**Lecturer:** Take an actuator with one coordinate $x$, mechanical potential energy $U_m(x)$ and capacitance $C(x)>0$. Both functions are twice differentiable, primes mean $d/dx$, and forces count as positive toward increasing $x$. We compare two ideal controls. A source holds the voltage $V$ fixed, or the electrode is isolated and its charge $Q$ stays fixed. Everything is static. The claim is that at the same equilibrium

$$K_Q-K_V=\frac{V^2(C')^2}{C},$$

where stiffness $K$ means minus the derivative of the total force with respect to $x$, taken with the controlled quantity held fixed.

**Student:** I don't believe there can be a difference. Same position, same voltage, same charge, so the same force. How can the stiffness differ?

**Lecturer:** The force is the same at that point. Stiffness asks what the force does when you move away from it, and then the two controls hold different things constant. Let's write the energies. What does the isolated capacitor store?

**Student:** $Q^2/(2C)$. So the total potential is

$$\Phi_Q(x)=U_m(x)+\frac{Q^2}{2C(x)}.$$

And for fixed voltage I replace the stored energy by $\tfrac12CV^2$.

**Lecturer:** That would leave out the source. When the charge changes by $dQ$ at fixed $V$, the source delivers work $V\,dQ$, so its own energy changes by $-V\,dQ$. With $Q=CV$, the source contributes $-CV^2$ up to a constant. Add this to the stored energy:

$$\Phi_V(x)=U_m(x)+\tfrac12CV^2-CV^2=U_m(x)-\tfrac12C(x)V^2.$$

**Student:** Then the total forces are

$$-\Phi_V'=-U_m'+\tfrac12V^2C',\qquad -\Phi_Q'=-U_m'+\frac{Q^2C'}{2C^2}.$$

If $Q=CV$ at the equilibrium, the second expression equals the first. So one equilibrium serves both controls.

**Lecturer:** Now differentiate once more, holding $V$ fixed in one case and $Q$ in the other.

**Student:** For voltage control,

$$K_V=\Phi_V''=U_m''-\tfrac12V^2C''.$$

For charge control the factor $C^{-2}$ varies too:

$$K_Q=\Phi_Q''=U_m''-\frac{Q^2C''}{2C^2}+\frac{Q^2(C')^2}{C^3}.$$

**Lecturer:** Insert $Q=CV$, but after the differentiation.

**Student:** That gives

$$K_Q=U_m''-\tfrac12V^2C''+\frac{V^2(C')^2}{C}.$$

The first two terms are $K_V$, and the last one is the gap. It is positive whenever $V$ and $C'$ are both nonzero, because $C>0$. But the algebra hides the reason.

**Lecturer:** Then use the force directly. Under either control the electrostatic force is $\tfrac12V^2C'$, with $V$ the voltage present at that position. On the isolated electrode $V=Q/C$, so

$$\frac{dV}{dx}=-\frac{QC'}{C^2}=-\frac{VC'}{C}.$$

The force therefore has an extra slope that voltage control lacks:

$$VC'\,\frac{dV}{dx}=-\frac{V^2(C')^2}{C}.$$

Stiffness is minus the slope of the force, so this adds $+V^2(C')^2/C$. A small step that raises $C$ lowers the voltage, so the pull at the new position is weaker than it would be there with the voltage held fixed.

**Student:** Take a comb whose straight fingers slide lengthwise at constant spacing, and count only the facing strips, as parallel-plate capacitors. Then $C$ is linear in $x$, so $C'$ is constant. The electrostatic force at fixed voltage doesn't depend on position, so surely the gap between the stiffnesses vanishes there.

**Lecturer:** Put $C''=0$ into the two stiffnesses. Then $K_V=U_m''$, while $K_Q=U_m''+V^2(C')^2/C$. The gap depends on $C'$, not on $C''$.

**Student:** And if wiring adds a constant capacitance $C_w$ in parallel?

**Lecturer:** The fixed charge is then the charge of the whole node, so $C$ is the total capacitance. The derivative $C'$ is unchanged, and the gap becomes $V^2(C')^2/(C+C_w)$, where $C$ now denotes the comb's part alone. As $C_w\to\infty$ at fixed $V$, the gap tends to zero, and charge control turns into voltage control.

**Student:** Fine. Now pull-in. I would set $K_V=0$ and be done.

**Lecturer:** You need equilibrium as well, and a reason why the equilibrium is lost. Let the spring be linear, $U_m=\tfrac12kx^2$ with $k>0$, and measure $x$ from the position where the spring is relaxed. Assume $C'>0$ over the travel $x\ge0$.

**Student:** Equilibrium gives $kx=\tfrac12V^2C'$, and zero stiffness gives $k=\tfrac12V^2C''$. Since $k>0$, the second equation requires $C''>0$. Dividing the first by the second gives

$$C'=x\,C'',\qquad V^2=\frac{2k}{C''}.$$

But why should the device jump there?

**Lecturer:** Follow the equilibria. Each position $x$ needs the squared voltage

$$V^2(x)=\frac{2kx}{C'(x)}.$$

Differentiate, and compare with the stiffness on this curve:

$$\frac{d(V^2)}{dx}=\frac{2k\,(C'-xC'')}{(C')^2},\qquad K_V=k-\tfrac12V^2C''=\frac{k\,(C'-xC'')}{C'}.$$

Hence

$$\frac{d(V^2)}{dx}=\frac{2K_V}{C'}.$$

**Student:** So the curve rises exactly where $K_V>0$. It starts at $x=0$, $V=0$ with $K_V=k$.

**Lecturer:** Raise the voltage slowly and the device follows the rising part. At the first point where $K_V$ changes from positive to negative, $V^2(x)$ has a local maximum. For a slightly higher voltage there is no equilibrium nearby, and that is pull-in.

**Student:** Suppose $C'-xC''$ touches zero and turns positive again?

**Lecturer:** Then there is no local maximum and no pull-in at that point. The sign change is part of the condition. If $C$ has a third derivative, then

$$\frac{d}{dx}(C'-xC'')=-xC''',$$

so $C'''>0$ at a zero with $x>0$ guarantees the change from positive to negative.

**Student:** I want to see this on a comb whose fingers are shaped.

**Lecturer:** Let $N$ straight moving fingers of height $h$ slide between fixed fingers with shaped flanks. At $x=0$ each moving finger already overlaps a straight section of length $\ell_0$ with gap $g_0$ on both sides. Beyond it, at depth $s$, the gap narrows as

$$g(s)=g_0\left(1-\frac sL\right),\qquad 0\le s<L.$$

The model treats each facing strip as a parallel-plate capacitor in vacuum. It omits fringe fields, finger ends and wiring, and it allows no sideways motion.

**Student:** Each finger has two flanks. With $\beta=2\varepsilon_0hN$, the strips add up to

$$C(x)=\frac{\beta\ell_0}{g_0}+\beta\int_0^x\frac{ds}{g(s)}
=\frac{\beta L}{g_0}\left[\frac{\ell_0}{L}-\ln\left(1-\frac xL\right)\right].$$

The derivatives are

$$C'=\frac{\beta}{g_0(1-x/L)},\qquad C''=\frac{\beta}{g_0L(1-x/L)^2}.$$

**Lecturer:** Apply the pull-in condition.

**Student:** $C'=xC''$ becomes $1-x/L=x/L$, so $x_p=L/2$. There $C''=4\beta/(g_0L)$, which gives

$$V_p^2=\frac{2k}{C''}=\frac{kg_0L}{2\beta}.$$

For the sign change,

$$C'-xC''=\frac{\beta(1-2x/L)}{g_0(1-x/L)^2},$$

which is positive before $L/2$ and negative after it.

**Lecturer:** Now isolate the electrode at that very equilibrium. There $K_V=0$, so $K_Q$ is the whole gap. Use $C'=2\beta/g_0$ and $C=(\beta L/g_0)(\ell_0/L+\ln2)$:

$$K_Q=\frac{V_p^2(C')^2}{C}
=\frac{2k\beta L/g_0}{(\beta L/g_0)(\ell_0/L+\ln2)}
=\frac{2k}{\ell_0/L+\ln2}.$$

**Student:** Positive, so charge control abolishes pull-in!

**Lecturer:** Test that on the rest of the travel. Write $u=x/L$ and $c(u)=\ell_0/L-\ln(1-u)$. With $V^2=2kx/C'$, the charge-controlled stiffness is

$$K_Q=k\left[1-\frac{xC''}{C'}+\frac{2xC'}{C}\right]
=\frac{k}{1-u}\left[1-2u+\frac{2u}{c(u)}\right].$$

**Student:** For $0\le u\le\tfrac12$ the bracket is positive. As $u\to1$, $c$ grows without bound and the bracket tends to $-1$. So it must vanish somewhere between $\tfrac12$ and $1$. Could it vanish more than once?

**Lecturer:** The zero satisfies

$$2u\left(1-\frac1{c(u)}\right)=1.$$

This needs $c>1$. Where $c>1$, both factors on the left are positive and increase with $u$, so there is one solution, $u_Q$. The required charge obeys $Q^2=C^2V^2=2kxC^2/C'$, and differentiation gives

$$\frac{d(Q^2)}{dx}=\frac{2C^2}{C'}K_Q.$$

So $Q^2$ has its maximum at $u_Q$. Charge control moves pull-in further along the travel in this comb, but doesn't remove it.

**Student:** Give me numbers.

**Lecturer:** Take a model comb with these assumed parameters:

| Parameter | Assumed value |
|---|---|
| Moving fingers, $N$ | 50 |
| Finger height, $h$ | 25 µm |
| Initial gap, $g_0$ | 3 µm |
| Taper length, $L$ | 40 µm |
| Initial overlap, $\ell_0$ | 20 µm |
| Spring constant, $k$ | 1 N/m |

**Student:** Voltage pull-in comes at $x_p=L/2=$ 20 µm, with

$$V_p=\sqrt{\frac{kg_0L}{4\varepsilon_0hN}},$$

which is 52.1 V. At that equilibrium $K_V=0$.

**Lecturer:** And with the electrode isolated there?

**Student:** $K_Q=2k/(\ell_0/L+\ln2)$ is 1.68 N/m. That is stiffer than the spring alone! The electrostatic softening $\tfrac12V^2C''$ cancels $k$, and the falling voltage gives back more than $k$.

**Lecturer:** Solving for $u_Q$ puts charge pull-in at $x=u_QL=$ 34.1 µm, compared with 20 µm under voltage control. These values belong to the model comb. At the voltage pull-in point, the same position, voltage and charge give zero stiffness under one control and 1.68 N/m under the other.

How does the stiffness change along the travel under each control, and where does it vanish? The plot shows $K_V$ and $K_Q$ at the equilibrium belonging to each position $x$, with $k=$ 1 N/m, $L=$ 40 µm and $\ell_0=$ 20 µm held fixed. $K_V$ falls from the start and crosses zero at 20 µm, while $K_Q$ first rises above $k$ and crosses zero only at 34.1 µm.

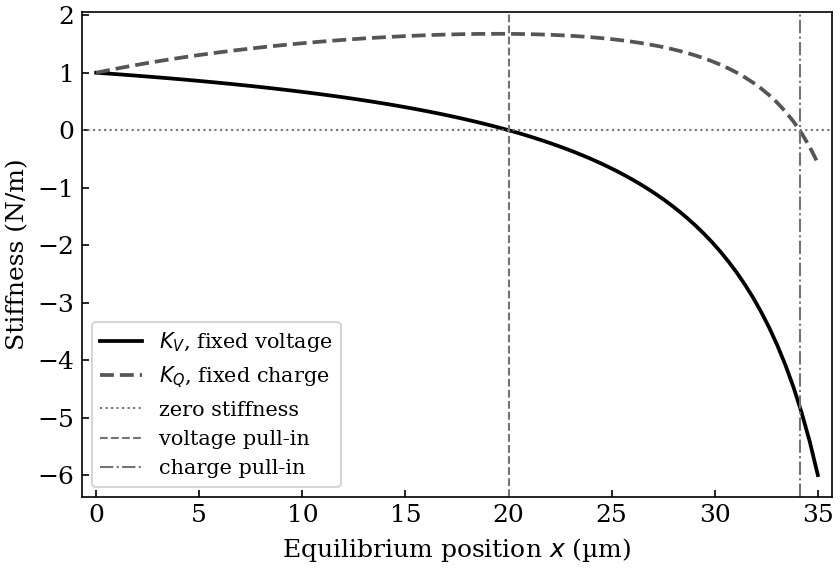

